# Galvanostatic step with double-layer charging: why the $\sqrt t$ intercept is not $R_{ct}$

## 1. Premises and signs

One-electron couple, both forms dissolved:
$$\mathrm{O}+e^-\rightleftharpoons \mathrm{R}.$$

- Planar electrode at $x=0$, solution in $x>0$. Transport is by linear, semi-infinite diffusion, without migration or convection.
- Before the step the system is at equilibrium, with uniform concentrations $c_O$ and $c_R$.
- Current densities are positive for oxidation. The overpotential is $\eta=E-E_{eq}$, with the ohmic drop in the solution already subtracted.
- From $t=0$ a constant total current density $j>0$ is imposed.
- The double layer has a constant capacitance $C_d$ per area. Its charging current adds to the faradaic current $j_f$:
$$j=C_d\frac{d\eta}{dt}+j_f,\qquad \eta(0)=0. \tag{1}$$
- The electrode reaction follows the Butler–Volmer law.
- The step is small: $F|\eta|/RT\ll1$, and the surface concentrations change by small fractions. Terms of second order in these quantities are dropped.

A bar denotes the Laplace transform, $\bar f(s)=\int_0^\infty e^{-st}f(t)\,dt$. Square roots are principal values.

## 2. Faradaic branch

**Diffusion.** Let $u_i(x,t)$ be the departure of concentration $i$ from its initial value. Since $u_i(x,0)=0$, Fick's second law transforms to
$$s\,\bar u_i=D_i\,\frac{d^2\bar u_i}{dx^2}.$$
The solution that stays bounded as $x\to\infty$ is
$$\bar u_i(x)=\bar u_i(0)\,e^{-x\sqrt{s/D_i}}.$$

Oxidation consumes R and produces O, so at $x=0$
$$D_R\frac{\partial u_R}{\partial x}=\frac{j_f}{F},\qquad D_O\frac{\partial u_O}{\partial x}=-\frac{j_f}{F}.$$
Differentiating the solution gives $D_i\,d\bar u_i/dx=-\sqrt{D_is}\;\bar u_i(0)$ at the surface. Hence
$$\bar u_R(0)=-\frac{\bar j_f}{F\sqrt{D_Rs}},\qquad \bar u_O(0)=\frac{\bar j_f}{F\sqrt{D_Os}}. \tag{2}$$

**Kinetics.** With exchange current density $j_0$ and transfer coefficient $\alpha$,
$$j_f=j_0\left[\left(1+\frac{u_R}{c_R}\right)e^{(1-\alpha)F\eta/RT}-\left(1+\frac{u_O}{c_O}\right)e^{-\alpha F\eta/RT}\right],$$
where $u_i$ is taken at $x=0$. To first order $\alpha$ cancels:
$$j_f=j_0\left[\frac{u_R}{c_R}-\frac{u_O}{c_O}+\frac{F\eta}{RT}\right].$$

Solve for $\eta$, transform, and insert (2):
$$\bar\eta=\left(R_{ct}+\frac{S}{\sqrt s}\right)\bar j_f, \tag{3}$$
$$R_{ct}=\frac{RT}{Fj_0},\qquad S=\frac{RT}{F^2}\left(\frac1{c_O\sqrt{D_O}}+\frac1{c_R\sqrt{D_R}}\right).$$

$R_{ct}$ is the charge-transfer resistance times area. $S$ measures the diffusional response.

## 3. Adding the double layer

The transform of (1) is $j/s=sC_d\bar\eta+\bar j_f$. Eliminating $\bar j_f$ with (3) gives
$$\bar\eta=\frac js\,Z(s),\qquad Z(s)=\frac1{sC_d+\dfrac1{R_{ct}+S/\sqrt s}}. \tag{4}$$
The capacitance is in parallel with the whole faradaic branch.

**Scaling.** Define
$$\tau=R_{ct}C_d,\quad \theta=\frac t\tau,\quad \kappa=S\sqrt{\frac{C_d}{R_{ct}}},\quad y(\theta)=\frac{\eta}{jR_{ct}}.$$
Let $\sigma=s\tau$ be the Laplace variable conjugate to $\theta$, and $q=\sqrt\sigma$. Then
$$\frac{S}{\sqrt s}=R_{ct}\frac\kappa q,\qquad C_dS\sqrt s=\kappa q,\qquad sR_{ct}C_d=q^2,$$
and (4) becomes
$$\bar y(\sigma)=\frac{q+\kappa}{q^3(1+\kappa q+q^2)}. \tag{5}$$
One parameter, $\kappa$, remains.

## 4. Splitting off the long-time part

Small $\sigma$ governs long times. Divide the numerator of (5) by $1+\kappa q+q^2$ in ascending powers of $q$. The first two terms of the quotient are $\kappa+(1-\kappa^2)q$. Multiplying back,
$$[\kappa+(1-\kappa^2)q](1+\kappa q+q^2)=\kappa+q+\kappa(2-\kappa^2)q^2+(1-\kappa^2)q^3.$$
Therefore, as an identity and not a truncated series,
$$\bar y=\frac{\kappa}{q^3}+\frac{1-\kappa^2}{q^2}+\bar g,\qquad
\bar g=\frac{\kappa(\kappa^2-2)+(\kappa^2-1)q}{q(1+\kappa q+q^2)}. \tag{6}$$

The first two terms invert by the standard pairs $\sigma^{-3/2}\to2\sqrt{\theta/\pi}$ and $\sigma^{-1}\to1$. It remains to show that $g(\theta)$ dies out.

## 5. Inverting the rest

**No poles.** The roots of $1+\kappa q+q^2$ have sum $-\kappa$ and product 1, so both have negative real parts. The principal root $q=\sqrt\sigma$ has positive real part off the negative real axis. Hence $\bar g$ is analytic except on the cut $\sigma\le0$.

**Contour.** For $\theta>0$, close the inversion line to the left and wrap it around the cut.

- Large arcs: $\bar g=O(1/|\sigma|)$, so they vanish by Jordan's lemma.
- Small circle about the origin: $\bar g=O(|\sigma|^{-1/2})$, so it contributes $O(\epsilon^{1/2})$ at radius $\epsilon$ and vanishes.
- The two sides of the cut carry complex-conjugate values of $\bar g$.

What is left is
$$g(\theta)=-\frac1\pi\int_0^\infty e^{-r\theta}\,\mathrm{Im}\,\bar g(-r+i0)\,dr.$$

**Imaginary part.** Put $r=x^2$, where $x$ is from now on a dimensionless integration variable. On the upper side $q=ix$. Define
$$\Delta(x)=(1-x^2)^2+\kappa^2x^2.$$
Multiplying numerator and denominator by the conjugate of $1-x^2+i\kappa x$,
$$\mathrm{Im}\,\bar g=-\frac{\kappa[(\kappa^2-2)(1-x^2)+(\kappa^2-1)x^2]}{x\Delta}
=-\frac{\kappa(\kappa^2-2+x^2)}{x\Delta}.$$

With $dr=2x\,dx$ the full linear response is
$$y(\theta)=2\kappa\sqrt{\frac\theta\pi}+1-\kappa^2+\frac{2\kappa}\pi\int_0^\infty e^{-x^2\theta}\,\frac{\kappa^2-2+x^2}{\Delta(x)}\,dx. \tag{7}$$

## 6. Long times

The fraction in (7) is bounded and equals $\kappa^2-2+O(x^2)$ near $x=0$. Since $\int_0^\infty e^{-x^2\theta}dx=\tfrac12\sqrt{\pi/\theta}$,
$$g(\theta)=\frac{\kappa(\kappa^2-2)}{\sqrt{\pi\theta}}+O(\theta^{-3/2}),\qquad \theta\to\infty.$$
So $g\to0$. Restoring units with $R_{ct}\kappa^2=C_dS^2$,
$$\boxed{\;\eta\simeq j\left[R_{ct}-C_dS^2+2S\sqrt{\frac t\pi}\right],\qquad t\to\infty\;} \tag{8}$$

Within the small-step premises:

- The slope against $\sqrt t$ is $2jS/\sqrt\pi$ and does not contain $C_d$.
- The intercept is $j(R_{ct}-C_dS^2)$. It lies below $jR_{ct}$ and is negative when $C_dS^2>R_{ct}$.
- The shift persists although the charging current fades. By (8), $d\eta/dt$ falls as $t^{-1/2}$. The faradaic current lags $j$ by $C_d\,d\eta/dt$, and diffusion sums this deficit with a weight that also falls as the inverse square root of elapsed time. The product of the two power laws integrates to a constant.

That constant can be checked directly. The leading deficit is $C_d\,d\eta/dt\simeq jC_dS/\sqrt{\pi t}$, with transform $jC_dS/\sqrt s$. Multiplication by the diffusion factor $S/\sqrt s$ gives $jC_dS^2/s$, which is the transform of the constant $jC_dS^2$.

## 7. Short times

**Slope.** Differentiate (7) for $\theta>0$ and use $x^2(\kappa^2-2+x^2)=\Delta-1$:
$$\frac{dy}{d\theta}=\frac{\kappa}{\sqrt{\pi\theta}}-\frac{2\kappa}\pi\int_0^\infty e^{-x^2\theta}\left(1-\frac1\Delta\right)dx.$$
The integral of the term 1 cancels the first term, leaving
$$\frac{dy}{d\theta}=\frac{2\kappa}\pi\int_0^\infty\frac{e^{-x^2\theta}}{\Delta(x)}\,dx. \tag{9}$$

**The integral at $\theta=0$.** The substitution $x\to1/x$ shows
$$\int_0^\infty\frac{dx}\Delta=\int_0^\infty\frac{x^2\,dx}\Delta.$$
Each therefore equals half their sum. With $v=x-1/x$, $dv=(1+x^{-2})\,dx$ and $\Delta=x^2(v^2+\kappa^2)$,
$$\frac12\int_0^\infty\frac{1+x^2}{\Delta}\,dx=\frac12\int_{-\infty}^{\infty}\frac{dv}{v^2+\kappa^2}=\frac{\pi}{2\kappa}. \tag{10}$$

**Consequences.**

- Equation (7) at $\theta=0$ gives $y(0)=1-\kappa^2+(\kappa^2-2)+1=0$, as (1) demands.
- Equation (9) gives $dy/d\theta\to1$ as $\theta\to0$.
- One more derivative gives $d^2y/d\theta^2\to-1$.

Hence
$$\boxed{\;\eta=\frac{jt}{C_d}\left[1-\frac{t}{2R_{ct}C_d}+\dots\right],\qquad t\to0\;} \tag{11}$$
At first the whole current charges the double layer.

**Bound on the faradaic current.** By (9), $dy/d\theta$ is positive and decreases from 1. Since $j_f=j(1-dy/d\theta)$, it follows that $0<j_f<j$ for $t>0$. Inverting (2) by convolution then bounds the surface change:
$$|u_i(0,t)|=\frac1{F\sqrt{\pi D_i}}\int_0^t\frac{j_f(t')}{\sqrt{t-t'}}\,dt'<\frac{2j}{F}\sqrt{\frac{t}{\pi D_i}}. \tag{12}$$
This tests the small-step premise.

## 8. Reading a transient

Let $b$ be the long-time slope of $\eta$ against $\sqrt t$, $a$ its intercept, and $m$ the initial slope of $\eta$ against $t$. From (8) and (11),
$$S=\frac{\sqrt\pi\,b}{2j},\qquad C_d=\frac jm,\qquad R_{ct}=\frac aj+C_dS^2=\frac aj+\frac{\pi b^2}{4jm}.$$

If $a/j$ is mistaken for $R_{ct}$ while $\kappa<1$, the inferred exchange current density is too large by the factor $1/(1-\kappa^2)$.

## 9. Illustration: $\mathrm{Ru(NH_3)_6^{3+/2+}}$ at gold

**Conditions.** A planar gold film is the electrode, at $T=$ 298.15 K. Both forms are present at $c=$ 1 mol m⁻³ (the same number in mmol/L). The step is $j=$ 0.2 A m⁻².

**Model parameters, all assumed.** $D_O=$ 8 × 10⁻¹⁰ m² s⁻¹, $D_R=$ 10⁻⁹ m² s⁻¹, standard rate constant $k^0=$ 0.002 m s⁻¹, and $C_d=$ 0.2 F m⁻². The results below are those of this model.

For equal concentrations the equilibrium potential is the formal potential. There each one-way current density is $Fk^0c$, so
$$j_0=Fk^0c.$$

This gives:

- $j_0=$ 193 A m⁻²
- $R_{ct}=$ 1.33 Ω cm²
- $S=$ 178 Ω cm² s$^{-1/2}$
- $C_dS^2=$ 0.636 Ω cm²
- $\tau=$ 0.0266 ms and $\kappa^2=$ 0.478

The full response (7) is compared with the two limiting laws, $jt/C_d$ and (8):

| $t$ / ms | full $\eta$ / µV | $jt/C_d$ / µV | law (8) / µV |
|---|---|---|---|
| 0.001 | 0.983 | 1.00 | 17.9 |
| 0.1 | 45.3 | 100 | 54.2 |
| 10 | 416 | 1.00 × 10⁴ | 416 |

In the first row the charging law differs from the full response by 1.7 %. In the last row law (8) differs by 0.20 %. In the middle row both laws lie above the full response.

The approach to the long-time law (8) is plotted as $\eta/(jR_{ct})$ against $\sqrt{t/\tau}$ at fixed $\kappa^2=$ 0.478, with the line that (3) gives for $C_d=0$ at the same $R_{ct}$, $S$ and time scale $\tau$. The full response starts at zero and approaches law (8) from below. That line is parallel to the one without a double layer, but it meets the vertical axis at 0.522 instead of 1.

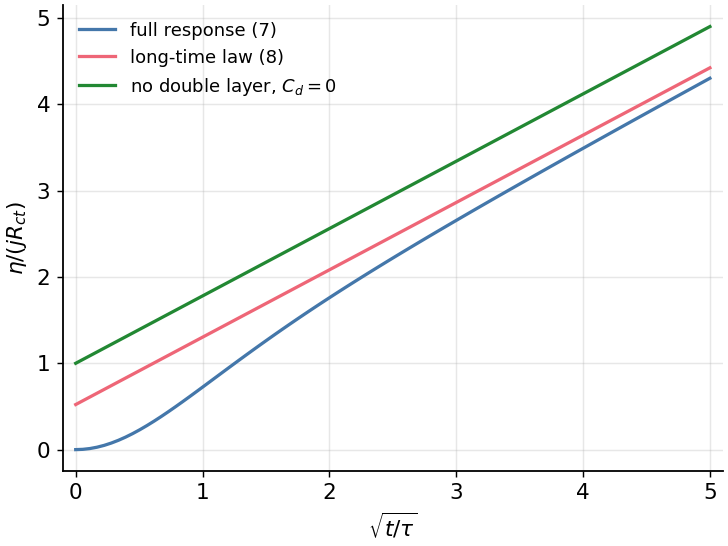

**Premise check at the last time.** $F\eta/RT=$ 0.016. By (12), the surface concentrations change by less than the fraction 0.0083.

**Intercept.** The long-time line meets $t=0$ at
$$a=j(R_{ct}-C_dS^2),$$
which is 13.9 µV, whereas $jR_{ct}$ is 26.6 µV. Taking $a/j$ for $R_{ct}$ would give 0.695 Ω cm² and overstate $j_0$ by a factor of 1.92.

**Dilution.** At equal concentrations $R_{ct}\propto1/c$ and $S\propto1/c$, so $\kappa^2\propto1/c$. With the other parameters fixed, the intercept vanishes at
$$c^*=\frac{C_dRTk^0}{F^2}\left(\frac1{\sqrt{D_O}}+\frac1{\sqrt{D_R}}\right)^2,$$
here 0.478 mol m⁻³. Below $c^*$ the intercept is negative, although $R_{ct}$ is positive.